Localisation in a chain with correlated disorder: comments in the margin of the second-order formula

The line under comment: γ = σ² φ(k) / (8 t² sin²k), with φ(k) = 1 + 2 Σ_{m≥1} c(m) cos(2km).

**1. Beside "consider the tight-binding chain"**

The amplitudes ψₙ are real and obey

t(ψₙ₊₁ + ψₙ₋₁) + εₙψₙ = Eψₙ, with t > 0, E = 2t cos k and 0 < k < π.

The site energies εₙ form a stationary random sequence with ⟨εₙ⟩ = 0 and ⟨εₙεₙ₊ₘ⟩ = σ²c(m), so c(0) = 1. Two further premises are used. The sum Σ|c(m)| is finite, and the scaled energies

uₙ = εₙ/(t sin k)

are bounded with |uₙ| < 1. Their variance is s² = σ²/(t² sin²k).

**2. Beside "γ is the inverse localisation length"**

Define wₙ = e^{ik}ψₙ − ψₙ₋₁ = Rₙe^{iθₙ}. Then

Rₙ² = ψₙ² + ψₙ₋₁² − 2 cos k ψₙψₙ₋₁.

This quadratic form has eigenvalues 1 ± cos k, both positive, so Rₙ grows at the same exponential rate as the vector (ψₙ, ψₙ₋₁). The convention here is

γ = lim_{N→∞} (1/N)⟨ln(R_N/R₀)⟩, ξ = 1/γ in units of sites.

The average runs over the disorder and over a uniformly distributed starting phase θ₀. The rate γ refers to the amplitude; that of its square is 2γ.

**3. Beside "one obtains a map for the phase"**

Insert ψₙ₊₁ = (2 cos k − εₙ/t)ψₙ − ψₙ₋₁ into wₙ₊₁, and use 2 cos k − e^{−ik} = e^{ik} and Im wₙ = ψₙ sin k:

wₙ₊₁ = e^{ik}(wₙ − uₙ Im wₙ).

Now set ζₙ = e^{2iθₙ}, z = e^{2ik} and yₙ = (iuₙ/2)(1 − ζₙ). Since sin θ e^{iθ} = (i/2)(1 − e^{2iθ}), the complex conjugate of the last equation has the factor 1 − yₙ. Taking its modulus, and dividing wₙ₊₁ by its conjugate, gives

Rₙ₊₁/Rₙ = |1 − yₙ|, ζₙ₊₁ = z(ζₙ − yₙ)/(1 − yₙ).

No expansion has been made so far.

**4. Beside "averaging over the initial phase"**

This average can be done in one stroke. The denominator 1 − yₙ vanishes at ζₙ = 1 + 2i/uₙ, which lies outside the unit circle. The map is therefore analytic on the closed unit disc. It sends the circle to itself, so by the maximum principle it sends the disc into itself.

It follows that Σ ln(1 − yₙ), summed over n = 0 … N − 1, is an analytic function of ζ₀ on the disc. Its real part is ln(R_N/R₀) when |ζ₀| = 1. By the mean value property of harmonic functions, the average over the circle equals the value at the centre. The average over θ₀ is thus replaced by the single start ζ₀ = 0.

**5. Beside "to second order in the disorder"**

Here the phrase means: replace εₙ by λεₙ, expand at fixed N, take the coefficient of λ², and then let N → ∞. Comment 7 treats the opposite order of limits for the alloy.

From ζ₀ = 0 the map gives, to first order, ζₙ₊₁ = z(ζₙ − iuₙ/2). Iteration yields

ζₙ = −(i/2) Σ_{m=1}^{n} zᵐ uₙ₋ₘ.

The logarithm is

ln(1 − yₙ) = −(iuₙ/2)(1 − ζₙ) + (uₙ²/8)(1 − ζₙ)² + third order.

The term −iuₙ/2 is imaginary and drops out of the real part. In the second bracket ζₙ may be set to zero at this order. What remains is

Re ln(1 − yₙ) = uₙ²/8 + (1/4) Σ_{m=1}^{n} uₙuₙ₋ₘ cos(2km).

The first term is the scattering at one site; the second is the interference between sites m apart.

**6. Beside "hence the result"**

Average over the disorder, sum over n and divide by N. A separation m occurs N − m times, so the second-order coefficient is

(s²/8)[1 + 2 Σ_{m=1}^{N−1} (1 − m/N) c(m) cos(2km)].

Each term is bounded by |c(m)|, whose sum is finite. The limit N → ∞ can therefore be taken term by term:

**γ = σ²φ(k)/(8t² sin²k), φ(k) = 1 + 2 Σ_{m≥1} c(m) cos(2km).**

For finite N the bracket equals ⟨|Σₙ uₙe^{2ikn}|²⟩/(Ns²), with n = 0 … N − 1. Hence φ(k) ≥ 0.

**7. Beside "the same holds for the infinite chain"**

At fixed disorder ζₙ need not stay small as n grows, so exchanging the limits needs an argument. Here it is for an alloy of two kinds of atom in equal fractions, with site energies εₙ = στₙ and τₙ = ±1. Let neighbouring sites be alike with probability p, where 0 < p < 1, and let each τₙ₊₁ depend on the past through τₙ alone. With q = 2p − 1, the mean of τₙ₊₁ for a given past is qτₙ. Hence c(m) = qᵐ: the alloy is exponentially correlated.

Now uₙ = sτₙ. Let [X] denote the average of Xₙ over disorder and over N sites. Shifting n by one changes it by O(1/N) for bounded X, and these terms vanish as N → ∞. Write

a = [ζ], b = [ζ²], P = [τζ].

To first order in s the map of comment 3 reads

ζₙ₊₁ = z{ζₙ − (isτₙ/2)(1 − ζₙ)²} + O(s²).

The remainder is uniform in n because |ζₙ| ≤ 1. Multiply by τₙ₊₁ and average. As ζₙ₊₁ depends on τₙ and earlier sites, τₙ₊₁ may be replaced by qτₙ, and τₙ² = 1:

P = qz{P − (is/2)(1 − 2a + b)} + O(s²),

P = −(is/2) · qz/(1 − qz) · (1 − 2a + b) + O(s²).

The logarithm of comment 5, with [τ] = 0, gives

γ = Re{(is/2)P + (s²/8)(1 − 2a + b)} + O(s³)
 = (s²/8) Re{(1 − 2a + b)(1 + qz)/(1 − qz)} + O(s³).

Averaging the map and its square gives a(1 − z) = O(s) and b(1 − z²) = O(s). For 0 < k < π the factor 1 − z is nonzero. The factor 1 − z² is nonzero if also k ≠ π/2. Away from the band centre a and b are then O(s), and

γ = (s²/8) Re{(1 + qz)/(1 − qz)} + O(s³).

This holds at fixed k and q for every starting phase. At k = π/2 the equation for b leaves b undetermined, and this argument gives no result there.

**8. Beside "for exponential correlations"**

The real part just found is the geometric series of comment 6 in closed form:

φ(k) = (1 − q²)/(1 − 2q cos 2k + q²).

The denominator is at most (1 + |q|)², so φ(k) ≥ (1 − |q|)/(1 + |q|) > 0. An exponentially correlated alloy has no energy at which the second-order rate vanishes.

**9. Beside "the relation can be inverted"**

The functions cos(2km) are orthogonal on 0 < k < π/2, and φ(π − k) = φ(k). Therefore

c(m) = (2/π) ∫₀^{π/2} φ(k) cos(2km) dk.

A prescribed φ must be non-negative, and its mean over this interval must be 1, because c(0) = 1. A choice with windows is

φ(k) = 4 cos²(2k) for π/4 < k < 3π/4, and φ(k) = 0 for the other k in the band.

The integral gives c(2) = 1/2 and, for all other m ≥ 1,

c(m) = 8 sin(mπ/2)/[π m(m² − 4)].

These values fall off as m⁻³ for odd m, so Σ|c(m)| is finite.

A sequence with this correlator still has to be exhibited. Take independent signs ηₙ = ±1 with equal probabilities and set

εₙ = σ Σⱼ βⱼηₙ₋ⱼ, βⱼ = (2/π) ∫₀^{π/2} √φ(k) cos(2kj) dk,

with j running over all integers. Then ⟨εₙεₙ₊ₘ⟩ = σ² Σⱼ βⱼβⱼ₊ₘ. Since βⱼ = β₋ⱼ, this sum is the m-th Fourier coefficient of (√φ)² = φ, which is c(m). With √φ = −2 cos 2k between π/4 and 3π/4, integration gives β₁ = β₋₁ = −1/2 and otherwise

βⱼ = 2 cos(jπ/2)/[π(1 − j²)].

The sum Σ|βⱼ| is finite, so the εₙ are bounded and |uₙ| < 1 holds for small enough σ. For √2 t < |E| < 2t the coefficient of σ² in γ is then zero. This is a statement about that coefficient, in the sense of comment 5; higher orders are not determined by it.

**10. Beside "for example": an exponentially correlated alloy chain**

Take a model alloy of the kind in comment 7 with assumed parameters: hopping t = 1 eV, site energies ±σ with σ = 0.1 eV, and probability p = 0.8 that neighbours are alike. The energy is E = 1.2 eV, measured from the mean site energy.

- Correlation: q = 2p − 1 = 0.600.
- Wave number: k = arccos(E/2t) = 0.927 rad, which is not π/2.
- Scaled disorder: s = σ/(t sin k) = 0.125, which is below 1.
- Correlation factor: φ(k) = 0.377.
- Growth rate: γ = s²φ/8 = 7.37 × 10⁻⁴ per site.
- Localisation length: ξ = 1/γ = 1360 sites.

With the same site energies placed independently, q = 0 and φ = 1, and the formula gives ξ = 512 sites. At this energy the correlation lengthens ξ by the factor 1/φ = 2.65.

The curve for mostly like neighbours lies above that for independent sites over most of the energies shown, but falls below it near the band edge, beyond E = 1.79 eV. Plotted is ξ = 1/γ from the second-order formula against E, at fixed t = 1 eV and σ = 0.1 eV, for p = 0.8, 0.5 and 0.2. With mostly unlike neighbours the effect is the opposite: ξ is shorter than for independent sites towards the band centre and longer above E = 0.894 eV.

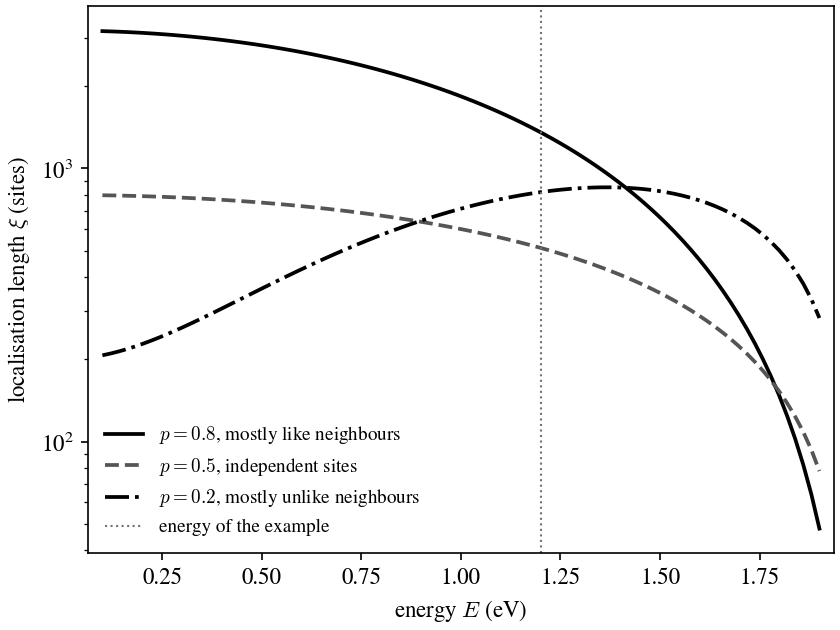

